Volatilization law for chlorine gettering

A metal M dissolved in a wafer leaves it as a gaseous chloride when HCl, carried in H2, reacts at the surface:

M(dissolved) + n HCl(g) = MCl_n(g) + (n/2) H2(g)

The aim is the flux J, the number of M atoms removed per unit area and time. The derivation has four steps: the equilibrium pressure of the chloride, its transport through the gas, the exchange at the surface, and the supply of HCl. At each pause, cover the lines below and predict what follows.

Premises and conventions

1. The gas is ideal, at uniform temperature T and uniform total pressure P.
2. The reaction above is the only one that consumes HCl or produces chloride.
3. A gas layer of thickness b lies on the surface. The coordinate z runs from 0 at the surface to b at the outer edge, and J is positive away from the surface. Within the layer there is steady one-dimensional transport, with constant diffusion coefficients.
4. Beyond the layer the gas holds HCl at pressure p_HCl and H2 at pressure p_H2. It is clean, which means that it holds no MCl_n.
5. The activity a of the dissolved metal refers to the pure solid metal at T. The equilibrium constant K uses the same reference, and its gas pressures are divided by the standard pressure p°. Thus K and a are pure numbers.

Step 1. The equilibrium pressure

Let the reaction advance by one formula unit at fixed T and P. The Gibbs energy changes by the chemical potentials of the products minus those of the reactants. At equilibrium this change is zero:

μ(MCl_n) + (n/2) μ(H2) − μ(M) − n μ(HCl) = 0

For each ideal gas, μ = μ° + k_B T ln(p/p°). For the dissolved metal, μ = μ° + k_B T ln a. Collect the standard terms into ΔG°, the standard Gibbs energy change per formula unit, and define K = exp(−ΔG°/(k_B T)).

Pause and predict: on which side of the equation for K does the pressure of H2 belong, and with what exponent?

Hydrogen is a product with coefficient n/2, so it stands in the numerator with that exponent. Dividing the equilibrium condition by k_B T and taking the exponential gives

K = (p_e/p°) (p_H2/p°)^(n/2) / [a (p_HCl/p°)^n]

Here p_e is the chloride pressure in equilibrium with the wafer and with the stated HCl and H2 pressures. Solving for it,

p_e = K a p° (p_HCl/p°)^n / (p_H2/p°)^(n/2)

If every pressure is expressed in units of p°, this reads p_e = K a p_HCl^n / p_H2^(n/2). For n = 2 the standard pressure cancels, and the short form holds in any pressure unit:

p_e = K a p_HCl² / p_H2   (n = 2)

Pause and predict: what happens to p_e for n = 2 if HCl is doubled at fixed T, a and p_H2? What happens if HCl and H2 are both doubled?

The first change multiplies p_e by 4. The second multiplies it by 4/2 = 2.

Step 2. Transport through the gas layer

Each chloride molecule that leaves carries one M atom, so the chloride flux is J. Stoichiometry fixes the other fluxes: H2 leaves at (n/2)J and HCl arrives at nJ. The net molecular flux away from the surface is therefore

J + (n/2)J − nJ = fJ, with f = 1 − n/2

Let x be the mole fraction of MCl_n and C = P/(k_B T) the total number density. The chloride flux consists of diffusion relative to the net molecular flow, with coefficient D_g, and the share carried by that flow:

J = −D_g C dx/dz + x f J

In the steady state, with no reaction inside the layer, J does not depend on z. Separate the variables and integrate from x = x_s at the surface to x = 0 at the outer edge:

J b = D_g C ∫ dx/(1 − f x), from x = 0 to x = x_s

Pause and predict: for which n does the integral reduce to x_s without any approximation?

For n = 2, f = 0. One chloride and one hydrogen molecule leave for every two HCl molecules that arrive, so there is no net flow. The integral is then x_s. For other n it is −ln(1 − f x_s)/f, which tends to x_s when |f| x_s is small compared with 1.

Since C x_s = p_s/(k_B T), where p_s is the chloride pressure at the surface, both cases lead to

J = D_g p_s / (b k_B T)

This holds for n = 2 under the premises, and to leading order in f x_s for other n.

Step 3. When does transport set the rate?

The surface pressure p_s is still unknown. Suppose that chloride returns to the surface and reacts back at the rate h p_s/(k_B T), where h is a velocity, and that the release rate does not depend on p_s. At p_s = p_e release and return balance, so the release rate is h p_e/(k_B T). The net release is

J = h (p_e − p_s)/(k_B T)

Pause and predict: the same flux crosses the surface and then the gas layer. How should the two resistances combine?

They add. Equating the two expressions for J gives h(p_e − p_s) = D_g p_s/b, hence

p_s = p_e / [1 + D_g/(h b)]

J = p_e / [k_B T (1/h + b/D_g)]

Transport through the gas limits removal when b/D_g is much larger than 1/h. In the limit h b/D_g → ∞, p_s tends to p_e. The surface then stays in equilibrium even though metal is leaving, and

J = D_g p_e / (b k_B T)

Inserting the result of Step 1 yields the volatilization law:

J = D_g K a p_HCl^n / (b k_B T p_H2^(n/2))

In this short form the factor K a p_HCl^n/p_H2^(n/2) stands for the pressure p_e. For n ≠ 2 it is evaluated with pressures in units of p° and then multiplied by p°.

Pause and predict: what changes for n = 2 if the outer gas already holds chloride at pressure p_b?

The integral in Step 2 then starts at the mole fraction p_b/P, and p_e is replaced by p_e − p_b. If p_b exceeds p_e, J is negative and the gas delivers metal to the wafer. Clean gas is thus a condition of the law.

Step 4. The HCl that reaches the surface

The law uses the HCl and H2 pressures of the outer gas, whereas equilibrium is set by those at the surface. The difference can be calculated for n = 2, in the transport limit. Let D_HCl be the diffusion coefficient of HCl and r = D_g/D_HCl. There is no net flow, so the HCl flux 2J towards the surface is purely diffusive:

2J = D_HCl (p_HCl − p_HCl,s)/(b k_B T)

Substituting J = D_g p_s/(b k_B T) gives

p_HCl,s = p_HCl − 2r p_s

Uniform total pressure then fixes the hydrogen pressure at the surface:

p_H2,s = p_H2 + (2r − 1) p_s

Pause and predict: will the depletion of HCl raise or lower the chloride pressure at the surface?

It lowers it, because HCl is a reactant. To find by how much, write surface equilibrium as p_s p_H2,s = K a p_HCl,s² and divide by p_e p_H2 = K a p_HCl². With u = p_s/p_e, ε = p_e/p_HCl and δ = p_e/p_H2,

u [1 + (2r − 1) δ u] = (1 − 2r ε u)²

At ε = δ = 0 the solution is u = 1. Setting u = 1 in the small terms and keeping first order gives

u = 1 − 4r ε − (2r − 1) δ

The flux is proportional to p_s, so it carries the same factor u. The factor u is therefore close to 1, and the simple law applies, when 4r ε and |2r − 1| δ are both small compared with 1. The first condition says that p_e is small compared with p_HCl/(4r).

The full solution for u falls below the simple law, u = 1, as ε grows, but less steeply than the first-order formula, which joins it at small ε. Both are plotted against ε = p_e/p_HCl for n = 2 in the transport limit, with an assumed r = 0.625 and p_HCl/p_H2 fixed at 0.0101.

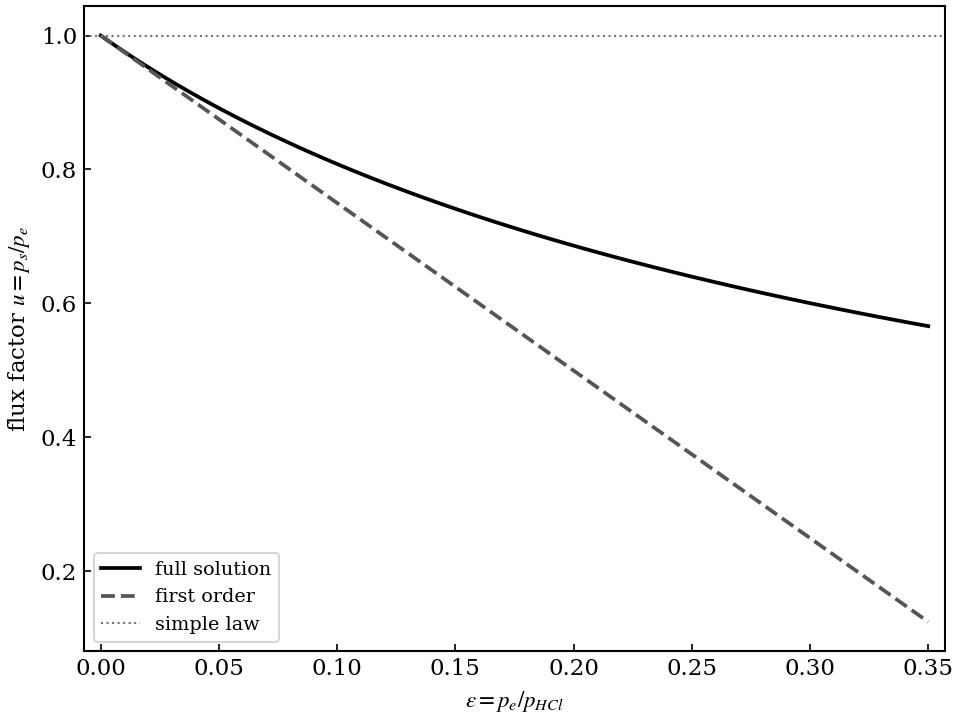

Numerical illustration: iron removed as FeCl2

For iron the reaction is Fe(dissolved) + 2 HCl = FeCl2 + H2, so n = 2. Take a model wafer at 1000 °C, or T = 1273.15 K. The outer gas holds HCl at 1 kPa and H2 at 99 kPa, with no FeCl2.

The remaining parameters are assumed, so the results belong to this model:

K = 0.5
a = 0.0001
D_g = 5 cm²/s for FeCl2
D_HCl = 8 cm²/s
b = 1 cm

The surface exchange is assumed fast enough for the transport limit of Step 3.

Pause and predict: which quantity should be computed first?

Start with the equilibrium pressure, since it drives the flux:

p_e = K a p_HCl²/p_H2 = 5.05 × 10⁻⁴ Pa

The ideal gas law converts it to a number density at the surface:

p_e/(k_B T) = 2.87 × 10¹⁰ molecules per cm³

Multiplying by D_g/b gives the flux:

J = 1.44 × 10¹¹ Fe atoms per cm² per second

Now check the supply of HCl. With r = D_g/D_HCl = 0.625, the fractional reduction of the flux from Step 4 is

4r ε + (2r − 1) δ = 1.26 × 10⁻⁶

This is less than one thousandth, so the outer-gas pressures may be used in this model. At the stated activity, the iron flux is 1.44 × 10¹¹ atoms per cm² per second.